# Bifluoride exclusion in a charged nanogap: the assumption of a uniform potential

## Premises and conventions

- A slit of width $w$ lies between two parallel silicon nitride walls. The bath, HF with added ammonium fluoride, is above their isoelectric point, so each wall carries charge density $-q$ with $q>0$.
- The slit is in equilibrium with the bath. The bath holds monovalent cations at total concentration $c_0$ and monovalent anions ($\mathrm{F^-}$ and $\mathrm{HF_2^-}$ together) at the same $c_0$. Ions are ideal point charges.
- An oxide front closes the slit. It is flat, uncharged and perpendicular to the walls. Fields inside the solids are neglected, so the potential depends on the coordinate across the slit alone, right up to the front.
- The oxide etches at the rate $k_1[\mathrm{HF}]+k_2[\mathrm{HF_2^-}]$, with the same $k_1,k_2$ in slit and bath. The share $b$ is the fraction of the *bulk rate* carried by bifluoride.
- $\phi$ is the potential relative to the bath, and $u=-F\phi/RT$. Cations have concentration $c_0e^{u}$, anions $c_0e^{-u}$. Neutral HF keeps its bulk concentration.
- $\xi$ runs from $-\tfrac12$ to $\tfrac12$ across the slit, in units of $w$. Angle brackets are means over $\xi$.

Both anions have the same charge, hence the same factor $e^{-u}$. The equilibrium $\mathrm{HF+F^-\rightleftharpoons HF_2^-}$ is therefore satisfied in the slit as in the bath. The front-averaged rate, divided by the bulk rate, is

$$r=1-b+b\,\langle e^{-u}\rangle .$$

## Where the assumption enters

Electroneutrality of the slit, with two walls, reads $Fwc_0\langle e^{u}-e^{-u}\rangle/2=q$, or

$$\langle\sinh u\rangle=s,\qquad s=\frac{q}{Fwc_0}.$$

This holds for any profile $u(\xi)$. Put $S=\sinh u$. Then $e^{-u}=\sqrt{1+S^2}-S$, and

$$\langle e^{-u}\rangle=\left\langle\sqrt{1+S^2}\right\rangle-s .$$

Now assume strongly overlapping double layers, taken as a uniform potential: $S=s$ everywhere. The mean of the root becomes the root of the mean:

$$r_0=1-b+b\left[\sqrt{1+s^2}-s\right].$$

That replacement is the one place where uniformity is used.

**Sign of the error.** $\sqrt{1+S^2}$ is convex in $S$. By Jensen's inequality $\langle\sqrt{1+S^2}\rangle\ge\sqrt{1+s^2}$. Under the remaining premises $r_0$ is a lower bound on $r$: a non-uniform potential excludes fewer anions at the same wall charge.

## First correction

Let $\varepsilon$ be the permittivity of the liquid. Poisson's equation gives

$$u''=\delta\sinh u,\qquad \delta=(\kappa w)^2=\frac{2F^2c_0w^2}{\varepsilon RT},$$

with $1/\kappa$ the Debye length of the bath. Gauss's law at the walls gives $u'(\pm\tfrac12)=\pm\delta s/2$.

Expand at fixed $s$: $u=u_0+\delta u_1+\delta^2u_2+\dots$, with $\sinh u_0=s$ and $c=\cosh u_0=\sqrt{1+s^2}$.

Order $\delta$: $u_1''=s$. Neutrality requires $\langle u_1\rangle=0$. Hence

$$u_1=s\left(\frac{\xi^2}{2}-\frac1{24}\right),\qquad \langle u_1^2\rangle=\frac{s^2}{720}.$$

The deviation $S-s=\delta c\,u_1+O(\delta^2)$ has zero mean at every order. So the linear term in the expansion of the root drops out. The second derivative of $\sqrt{1+S^2}$ at $S=s$ is $1/c^3$, which leaves

$$\left\langle\sqrt{1+S^2}\right\rangle-c=\frac{\delta^2c^2\langle u_1^2\rangle}{2c^3}+O(\delta^3).$$

The corrected ratio is

$$\boxed{\,r=r_0+b\,\Delta_1+O(\delta^3),\qquad \Delta_1=\frac{(\kappa w)^4s^2}{1440\sqrt{1+s^2}}\,}$$

The potential changes at order $(\kappa w)^2$, the mean rate at order $(\kappa w)^4$.

## Next term: what "strong overlap" has to mean

Order $\delta^2$: $u_2''=c\,u_1$, with no further flux at the walls. Thus

$$u_2'=cs\left(\frac{\xi^3}{6}-\frac{\xi}{24}\right),$$

which vanishes at $\xi=\pm\tfrac12$.

Write $S=s+\delta S_1+\delta^2S_2+\dots$, with $S_1=cu_1$ and $S_2=cu_2+\tfrac12su_1^2$. The third derivative of the root is $-3s/c^5$. The $\delta^3$ coefficient of its mean is

$$\frac{\langle S_1S_2\rangle}{c^3}-\frac{s\langle S_1^3\rangle}{2c^5}
=\frac{\langle u_1u_2\rangle}{c},$$

since the two $\langle u_1^3\rangle$ terms cancel. Insert $u_1=u_2''/c$ and integrate by parts:

$$\frac{\langle u_1u_2\rangle}{c}=-\frac{\langle u_2'^2\rangle}{c^2}=-\frac{s^2}{30240}.$$

With the first term factored out,

$$\langle e^{-u}\rangle=\sqrt{1+s^2}-s+\Delta_1\left[1-\frac{\delta c}{21}+O(\delta^2)\right].$$

The relative size of the next term is set by $\delta c$, not by $\delta$ alone. Define $G=Fqw/(\varepsilon RT)$. Then $G=\delta s/2$, and

$$\frac{\delta c}{2}=\sqrt{\frac{(\kappa w)^4}{4}+G^2}\;\ge\;G .$$

A bath Debye length much larger than $w$ makes $\kappa w$ small, but leaves $G$ untouched. The counterions of the walls screen by themselves. A small $\delta c$ needs small $\kappa w$ *and* small $G$.

## Full solution for comparison

Multiply $u''=\delta\sinh u$ by $u'$ and integrate from the midplane, where $u'=0$ and $\cosh u=C$:

$$\tfrac12u'^2=\delta(\cosh u-C).$$

Use $u'=\delta st/2$ as the variable on the half slit, $0\le t\le1$. Then

$$\cosh u=C+gt^2,\qquad g=\frac{\delta s^2}{8},\qquad d\xi=\frac{s\,dt}{2\sinh u}.$$

The half-width condition fixes $C$:

$$1=\int_0^1\frac{s\,dt}{\sqrt{(C+gt^2)^2-1}} .$$

The mean anion factor follows:

$$\langle e^{-u}\rangle=\int_0^1\frac{s\,(C+gt^2)\,dt}{\sqrt{(C+gt^2)^2-1}}-s .$$

The full correction is $\Delta=\langle e^{-u}\rangle-(\sqrt{1+s^2}-s)$, with no expansion in $\delta$.

## Size in the nitride slit

Conditions: $T=$ 300 K, $w=$ 2 nm, $c_0=$ 100 mol/m³.

Assumed model parameters: 0.12 elementary charges per nm² on each wall, relative permittivity 80 of the liquid, bifluoride share $b=$ 0.8. The results below belong to this model slit.

**Dimensionless groups.** $s=$ 0.996, $\kappa w=$ 2.05, $G=$ 2.10, $\delta c/21=$ 0.283.

**Uniform potential.** The anion factor is 0.415, and $r_0=$ 0.532.

**Correction to the mean anion factor.**

- First term: $\Delta_1=$ 0.00868.
- First two terms: 0.00622.
- Full solution: $\Delta=$ 0.00667.

**Effect on the etch rate.** The first correction gives $r=$ 0.539, the full solution $r=$ 0.538. Relative to $r_0$, the rate rises by 1.30 % in first order and by 1.00 % in full.

The same walls and bath at three gap widths:

| $w$ (nm) | $s$ | uniform anion factor | $\Delta_1$ | full $\Delta$ |
|---|---|---|---|---|
| 1 | 1.99 | 0.237 | 0.00137 | 0.00123 |
| 2 | 0.996 | 0.415 | 0.00868 | 0.00667 |
| 4 | 0.498 | 0.619 | 0.0439 | 0.0211 |

In all three rows $\Delta_1$ exceeds the full correction, in line with the negative sign of the next term. In the widest slit $\delta c/21=$ 0.897, so there the full integral replaces the series.

The correction to the mean anion factor is plotted against the gap width $w$, with $T=$ 300 K, $c_0=$ 100 mol/m³, 0.12 elementary charges per nm² on each wall and relative permittivity 80 held fixed. The three curves nearly coincide in narrow slits and separate as the slit widens, with the first term above the full solution and the two-term sum below it. The two-term sum even passes through a maximum and falls, while the full correction keeps growing.

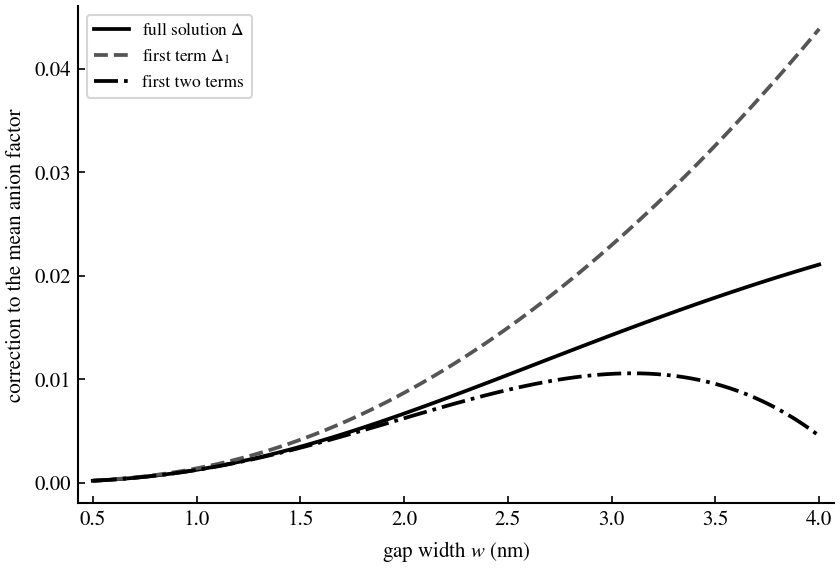

## The local rate changes sooner than the mean

At first order, $u$ at the wall exceeds $u$ at the midplane by $\delta s/8=G/4$. The local rate ratio at the midplane therefore exceeds that at the wall by

$$b\left(\sqrt{1+s^2}-s\right)\frac{G}{4}$$

to first order in $\delta$. In the 2 nm slit this is 0.174. The full solution gives 0.145, from $\cosh u=C$ at the midplane and $\cosh u=C+g$ at the wall.

Consequence: the flat front starts to bow, with its middle ahead. The first-order gain in the middle and the loss near the walls cancel in the mean. A small $\Delta$ is thus no proof of a uniform rate across the front.

## Limit of a dilute bath

Let $c_0\to0$ at fixed $q$ and $w$. Then $s\to\infty$, and the uniform anion factor tends to $s^{-1}/2$. The first correction relative to this factor is

$$\frac{\Delta_1}{\sqrt{1+s^2}-s}=\frac{G^2}{360}\left(1+\frac{s}{\sqrt{1+s^2}}\right)\;\to\;\frac{G^2}{180}.$$

It does not vanish on dilution. For the 2 nm slit the limit is 2.45 %.

**Check by a separate solution.** Without anions in the space charge, $u''=\tfrac{\delta}{2}e^{u}$. The symmetric solution is

$$e^{u}=\frac{4K^2}{\delta\cos^2K\xi},\qquad K\tan(K/2)=G/2 .$$

Average $e^{-u}$ and divide by $s^{-1}/2=\delta/(4G)$:

$$\frac{4G}{\delta}\langle e^{-u}\rangle=\frac{\tan(K/2)\,(K+\sin K)}{K^2}=1+\frac{K^4}{180}+\dots$$

With $G=K^2+\dots$ this is again $1+G^2/180$ to leading order.

In the etch rate, $\Delta_1=G^2/(360\sqrt{1+s^2})$ tends to zero in this limit. At fixed $b$ the ratio approaches $1-b$, the part carried by neutral HF. The relative error in the anion content persists, while its weight in the rate disappears.